\textbf{Student.} I have an $N$-electron wave function $\Psi_g$ with density $n_g$, and I want one with another density $n$. Why not multiply $\Psi_g$ by $\sqrt{n/n_g}$ at the position of every electron?

\textbf{Lecturer.} Test that on the density of electron 1. You must integrate over the other positions, and each of them now carries a weight $n/n_g$. Nothing in the integral compensates these weights, so the factor $n/n_g$ at electron 1 need not survive alone. If we also move the points, the weight can be a Jacobian, and a change of variables removes it. That is the local scaling transformation.

\textbf{Student.} Then state what you assume.

\textbf{Lecturer.} All spins are aligned, so a wave function depends on positions and is antisymmetric in them. It is normalized to one, and its density is normalized to $N$:
\begin{equation}
n_\Psi(\mathbf r)=N\int|\Psi(\mathbf r,\mathbf r_2,\ldots,\mathbf r_N)|^2\,d\mathbf r_2\cdots d\mathbf r_N .
\label{eq:dens}
\end{equation}
The densities $n$ on a region $\Omega$ and $n_g$ on a region $\Omega_g$ are positive and continuously differentiable, and both integrate to $N$. The map $\mathbf f$ takes $\Omega$ one-to-one onto $\Omega_g$. It is differentiable with Jacobian determinant $J(\mathbf r)>0$, except possibly at one point, which has no volume. It satisfies
\begin{equation}
n(\mathbf r)=J(\mathbf r)\,n_g(\mathbf f(\mathbf r)).
\label{eq:map}
\end{equation}
The new wave function is
\begin{equation}
\Psi_n(\mathbf r_1,\ldots,\mathbf r_N)=\Big[\prod_{i=1}^{N}J(\mathbf r_i)^{1/2}\Big]\,
\Psi_g(\mathbf f(\mathbf r_1),\ldots,\mathbf f(\mathbf r_N)).
\label{eq:psi}
\end{equation}

\textbf{Student.} Equation (\ref{eq:map}) is one equation for a whole vector field. How do I know that a solution exists?

\textbf{Lecturer.} In the two cases we need, I can construct it. In one dimension let $\Omega=(a,b)$, where the ends may be infinite, and $\Omega_g=(0,L)$. Define $f$ by equal electron counts from the left:
\begin{equation}
\int_a^x n(s)\,ds=\int_0^{f(x)}n_g(s)\,ds .
\label{eq:cum}
\end{equation}
Both integrals increase strictly from $0$ to $N$ as their upper limits cross the regions. Each $x$ therefore has exactly one partner $f(x)$, and every point of $(0,L)$ is reached. Differentiating with respect to $x$ gives
\begin{equation}
n(x)=f'(x)\,n_g(f(x)),\qquad J(x)=f'(x)=\frac{n(x)}{n_g(f(x))} .
\label{eq:J1}
\end{equation}
The right-hand side is continuously differentiable, so $f$ has two continuous derivatives.

\textbf{Student.} And for a spherical density? If I count electrons along the radius in the same way, I miss the size of the shells.

\textbf{Lecturer.} So the shell area has to stand in the integrals. Take spherical densities, each on a ball or on all space, and $\mathbf f(\mathbf r)=f(r)\,\mathbf r/r$. A small displacement along the radius is stretched by $f'(r)$, and each of the two perpendicular displacements by $f(r)/r$. Hence
\begin{equation}
J(r)=\frac{f(r)^2f'(r)}{r^2},\qquad
\int_0^r n(s)\,s^2\,ds=\int_0^{f(r)}n_g(s)\,s^2\,ds .
\label{eq:rad}
\end{equation}
Differentiating the second relation gives $r^2n(r)=f^2f'\,n_g(f)$, which is (\ref{eq:map}) with this $J$. The solution exists by the argument of equal counts used in one dimension.

\textbf{Student.} Now prove that $\Psi_n$ is normalized. You have multiplied it by $N$ position-dependent factors.

\textbf{Lecturer.} Squaring (\ref{eq:psi}) turns every $J^{1/2}$ into $J$. With $\mathbf y_i=\mathbf f(\mathbf r_i)$ we have $d\mathbf y_i=J(\mathbf r_i)\,d\mathbf r_i$, so
\begin{equation}
\int|\Psi_n|^2\,d\mathbf r_1\cdots d\mathbf r_N
=\int|\Psi_g(\mathbf y_1,\ldots,\mathbf y_N)|^2\,d\mathbf y_1\cdots d\mathbf y_N=1 .
\end{equation}
For the density, leave $\mathbf r_1=\mathbf r$ fixed and change the other $N-1$ variables. One factor $J(\mathbf r)$ remains:
\begin{equation}
n_{\Psi_n}(\mathbf r)=J(\mathbf r)\,N\int|\Psi_g(\mathbf f(\mathbf r),\mathbf y_2,\ldots,\mathbf y_N)|^2\,d\mathbf y_2\cdots d\mathbf y_N
=J(\mathbf r)\,n_g(\mathbf f(\mathbf r))=n(\mathbf r).
\end{equation}
The last step is (\ref{eq:map}).

\textbf{Student.} Does it stay antisymmetric?

\textbf{Lecturer.} Exchanging $\mathbf r_i$ and $\mathbf r_j$ leaves the product of the $J^{1/2}$ unchanged and exchanges two arguments of $\Psi_g$. The sign of $\Psi_n$ therefore changes.

\textbf{Student.} So you have one wave function with the right density. What does that say about the Levy--Lieb functional, which asks for the best one?

\textbf{Lecturer.} Write its definition, with kinetic energy $\hat T$ and pair interaction $\hat W$:
\begin{equation}
F_{LL}[n]=\inf_{\Psi\to n}\langle\Psi|\hat T+\hat W|\Psi\rangle .
\label{eq:FLL}
\end{equation}
The search runs over normalized antisymmetric $\Psi$ with density $n$ and finite kinetic energy. If $\Psi_n$ has finite kinetic energy, it belongs to this set. An infimum does not exceed the value at any member of its set, so
\begin{equation}
F_{LL}[n]\le\langle\Psi_n|\hat T+\hat W|\Psi_n\rangle .
\label{eq:bound}
\end{equation}

\textbf{Student.} A bound is of little use to me if I have to differentiate an $N$-particle function to evaluate it.

\textbf{Lecturer.} In one dimension the kinetic part reduces to an integral over $x$. I add the premise that $\Psi_g$ and its first derivatives are continuous and bounded on the finite box. For particles of mass $m$, define the kinetic energy density and its von Weizs\"acker part by
\begin{equation}
\tau(x)=\frac{\hbar^2}{2m}\,N\int|\partial_x\Psi(x,x_2,\ldots,x_N)|^2\,dx_2\cdots dx_N,\qquad
\tau_W(x)=\frac{\hbar^2}{2m}\Big[\frac{d\sqrt{n}}{dx}\Big]^2 .
\label{eq:tau}
\end{equation}
By antisymmetry every electron contributes equally, so $T=\int\tau\,dx$. Let $T_W[n]=\int\tau_W\,dx$, and mark the quantities of $\Psi_g$ by an index $g$.

\textbf{Student.} The derivative acts on $J^{1/2}$ as well as on $\Psi_g$. You will get a cross term.

\textbf{Lecturer.} Yes, and we keep it. Put $\alpha(x)=J(x)^{1/2}$. The chain rule brings a factor $f'=J$, so
\begin{equation}
\partial_{x_1}\Psi_n=\Big[\prod_{i=2}^{N}\alpha(x_i)\Big]
\big[\alpha'(x_1)\,\Psi_g+\alpha(x_1)J(x_1)\,\partial_1\Psi_g\big],
\end{equation}
with $\Psi_g$ and $\partial_1\Psi_g$ taken at the mapped points. Square the modulus, multiply by $N$, and change the variables $x_2,\ldots,x_N$ as before. The cross term contains
\begin{equation}
2\,\mathrm{Re}\;N\int\Psi_g^*\,\partial_1\Psi_g\,dy_2\cdots dy_N=n_g'(y_1),
\end{equation}
which is the derivative of (\ref{eq:dens}) for $\Psi_g$. The boundedness premise allows the differentiation under the integral. With $\alpha^2=J$ the result is
\begin{equation}
\frac{2m}{\hbar^2}\,\tau(x)=\alpha'^2\,n_g(f)+\alpha\alpha'J\,n_g'(f)+J^3\,\frac{2m}{\hbar^2}\,\tau_g(f).
\label{eq:t1}
\end{equation}

\textbf{Student.} The first two terms still contain $\alpha'$, hence the second derivative of the map.

\textbf{Lecturer.} They also occur in $\tau_W$. From (\ref{eq:J1}), $\sqrt{n(x)}=\alpha(x)\sqrt{n_g(f(x))}$. Differentiate, square, and use $2\sqrt{n_g}\,(\sqrt{n_g})'=n_g'$:
\begin{equation}
\frac{2m}{\hbar^2}\,\tau_W(x)=\alpha'^2\,n_g(f)+\alpha\alpha'J\,n_g'(f)+J^3\,\frac{2m}{\hbar^2}\,\tau_{W,g}(f).
\label{eq:t2}
\end{equation}
Subtracting (\ref{eq:t2}) from (\ref{eq:t1}) removes every term with $\alpha'$. Insert $J=n/n_g(f)$ and integrate:
\begin{equation}
T[\Psi_n]=T_W[n]+\int_a^b\Big[\frac{n(x)}{n_g(f(x))}\Big]^3
\big(\tau_g-\tau_{W,g}\big)(f(x))\,dx .
\label{eq:T}
\end{equation}
If both terms on the right are finite, $\Psi_n$ has finite kinetic energy and (\ref{eq:bound}) applies.

\textbf{Student.} And the interaction?

\textbf{Lecturer.} Let $P_g(y,y')$ be the pair density of $\Psi_g$, normalized to $N(N-1)$. Now two positions stay fixed and $N-2$ are changed, so two Jacobians remain. For a pair interaction $w(x,x')$ this gives
\begin{equation}
\langle\Psi_n|\hat W|\Psi_n\rangle=\frac12\int\!\!\int w(x,x')\,J(x)J(x')\,P_g(f(x),f(x'))\,dx\,dx' .
\label{eq:W}
\end{equation}
The sum of (\ref{eq:T}) and (\ref{eq:W}) is the upper bound to $F_{LL}[n]$.

\textbf{Student.} I want to see it with a box state.

\textbf{Lecturer.} Take a box of length $L$ with periodic boundary conditions and an odd number $N=2M+1$ of electrons. Let $\Psi_g$ be the Slater determinant of the box eigenstates
\begin{equation}
\varphi_k(y)=L^{-1/2}e^{2\pi iky/L},\qquad k=-M,\ldots,M .
\end{equation}
Each has density $1/L$, so $n_g=N/L$ is constant and $\tau_{W,g}=0$. With
\begin{equation}
\sum_{k=-M}^{M}k^2=\frac{M(M+1)(2M+1)}{3}=\frac{N(N^2-1)}{12}
\end{equation}
the kinetic energy density is
\begin{equation}
\tau_g=\frac{\hbar^2}{2m}\,\frac{1}{L}\Big(\frac{2\pi}{L}\Big)^2\sum_{k=-M}^{M}k^2
=\frac{\hbar^2}{2m}\,\frac{\pi^2N(N^2-1)}{3L^3}.
\end{equation}
In (\ref{eq:T}) it is multiplied by $(nL/N)^3$, and the box length cancels:
\begin{equation}
T[\Psi_n]=T_W[n]+\frac{\pi^2\hbar^2}{6m}\Big(1-\frac1{N^2}\Big)\int_{-\infty}^{\infty}n(x)^3\,dx .
\label{eq:Tbox}
\end{equation}

\textbf{Student.} Those eigenstates do not vanish at the ends of the box. My target density lives on the whole line and has to vanish at infinity.

\textbf{Lecturer.} The Jacobian takes care of that. By (\ref{eq:psi}), each orbital becomes
\begin{equation}
\chi_k(x)=\sqrt{\frac{n(x)}{N}}\;e^{2\pi ikf(x)/L},\qquad
\frac{f(x)}{L}=\frac1N\int_{-\infty}^{x}n(s)\,ds .
\label{eq:chi}
\end{equation}
Its modulus is $\sqrt{n/N}$, which vanishes wherever $n$ does. The ends of the box correspond to $x=\pm\infty$.

\textbf{Student.} Then choose a target for which the least kinetic energy is known. Otherwise I cannot judge the bound.

\textbf{Lecturer.} Use the ground-state density of three noninteracting electrons in a model quantum wire with potential $\frac12m\omega^2x^2$. With $\ell=\sqrt{\hbar/(m\omega)}$ and $u=x/\ell$, the three lowest oscillator states give $n(x)=\nu(u)/\ell$, where
\begin{equation}
\nu(u)=\frac{e^{-u^2}}{\sqrt\pi}\Big[1+2u^2+\frac{(4u^2-2)^2}{8}\Big]
=\frac{e^{-u^2}}{\sqrt\pi}\Big(\frac32+2u^4\Big).
\label{eq:nu}
\end{equation}
The map follows from (\ref{eq:chi}) by integration:
\begin{equation}
\frac{f}{L}=\frac13\Big[\frac32\,(1+\mathrm{erf}\,u)-\frac{e^{-u^2}}{\sqrt\pi}\Big(u^3+\frac{3u}{2}\Big)\Big].
\label{eq:f3}
\end{equation}
Differentiating the square bracket returns (\ref{eq:nu}), and the bracket tends to $0$ and $3$ at the two ends.

\textbf{Student.} And the least kinetic energy for this density?

\textbf{Lecturer.} Let $\Psi$ be any admissible wave function with density $n$. By the variational principle for the noninteracting wire,
\begin{equation}
\langle\Psi|\hat T|\Psi\rangle+\int\frac12m\omega^2x^2\,n(x)\,dx\;\ge\;
\Big(\frac12+\frac32+\frac52\Big)\hbar\omega=\frac92\,\hbar\omega .
\end{equation}
The potential energy is the same for all these $\Psi$. From (\ref{eq:nu}) it equals
\begin{equation}
\frac{\hbar\omega}{2}\int_{-\infty}^{\infty}u^2\nu(u)\,du
=\frac{\hbar\omega}{2}\Big(\frac34+\frac{15}{4}\Big)=\frac94\,\hbar\omega .
\end{equation}
Thus $\langle\Psi|\hat T|\Psi\rangle\ge\frac94\hbar\omega$, and the oscillator determinant attains equality. For $\hat W=0$ this means $F_{LL}[n]=\frac94\hbar\omega$.

\textbf{Student.} Now the mapped box state, with numbers.

\textbf{Lecturer.} Since $\hbar^2/(m\ell^2)=\hbar\omega$, equation (\ref{eq:Tbox}) with $N=3$ becomes
\begin{equation}
\frac{T[\Psi_n]}{\hbar\omega}=\frac12\int_{-\infty}^{\infty}\Big[\frac{d\sqrt\nu}{du}\Big]^2du
+\frac{\pi^2}{6}\Big(1-\frac19\Big)\int_{-\infty}^{\infty}\nu^3\,du .
\label{eq:num}
\end{equation}
Both integrands are smooth and decay like a Gaussian times a power, so the kinetic energy is finite. For the model wire I assume a level spacing $\hbar\omega$ of 5 meV and an effective mass of 0.1 free-electron masses. Then $\ell$ is 12.3 nm, and by (\ref{eq:f3}) the point $x=\ell$ is mapped to $y=f(\ell)$ with $f(\ell)/L$ equal to 0.748.

The first term of (\ref{eq:num}) is 0.4106, the second is 2.080, and their sum is 2.491. In energy units:

\begin{center}
\begin{tabular}{lr}
Quantity & Energy (meV)\\
\hline
$T_W[n]$ & 2.053\\
Second term of $T[\Psi_n]$ & 10.40\\
$T[\Psi_n]$, mapped box state & 12.45\\
$F_{LL}[n]$ for $\hat W=0$ & 11.25
\end{tabular}
\end{center}

\textbf{Student.} The two states have the same density, yet the mapped one lies higher by 10.7 percent. Where does the difference come from, if not from the density?

\textbf{Lecturer.} From the orbitals. The potential energies agree because the densities agree, so the whole difference is kinetic. The mapped state keeps the phases of the box eigenstates, carried along by $f$, while the oscillator determinant attains the minimum. The value of $T[\Psi_n]$ lies above $F_{LL}[n]$, as (\ref{eq:bound}) requires.

The kinetic energy density $\tau(x)$, in units of $\hbar\omega/\ell$, is plotted for the mapped box state and the oscillator determinant, both with $N=3$ and the same density (\ref{eq:nu}). At the centre of the wire the mapped state has a maximum where the oscillator determinant has a minimum; on either side the order of the curves reverses, and farther out it reverses again. The areas under the curves are the kinetic energies in units of $\hbar\omega$, 2.491 for the mapped state and 2.25 for the oscillator determinant.

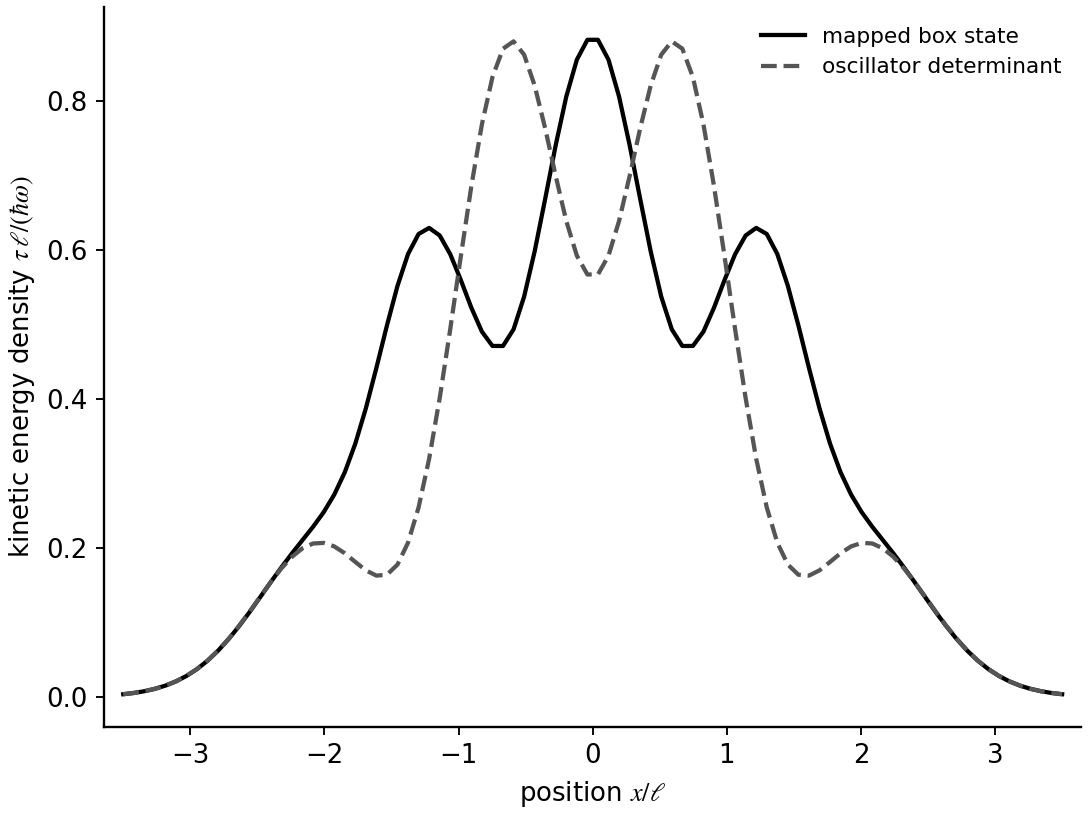

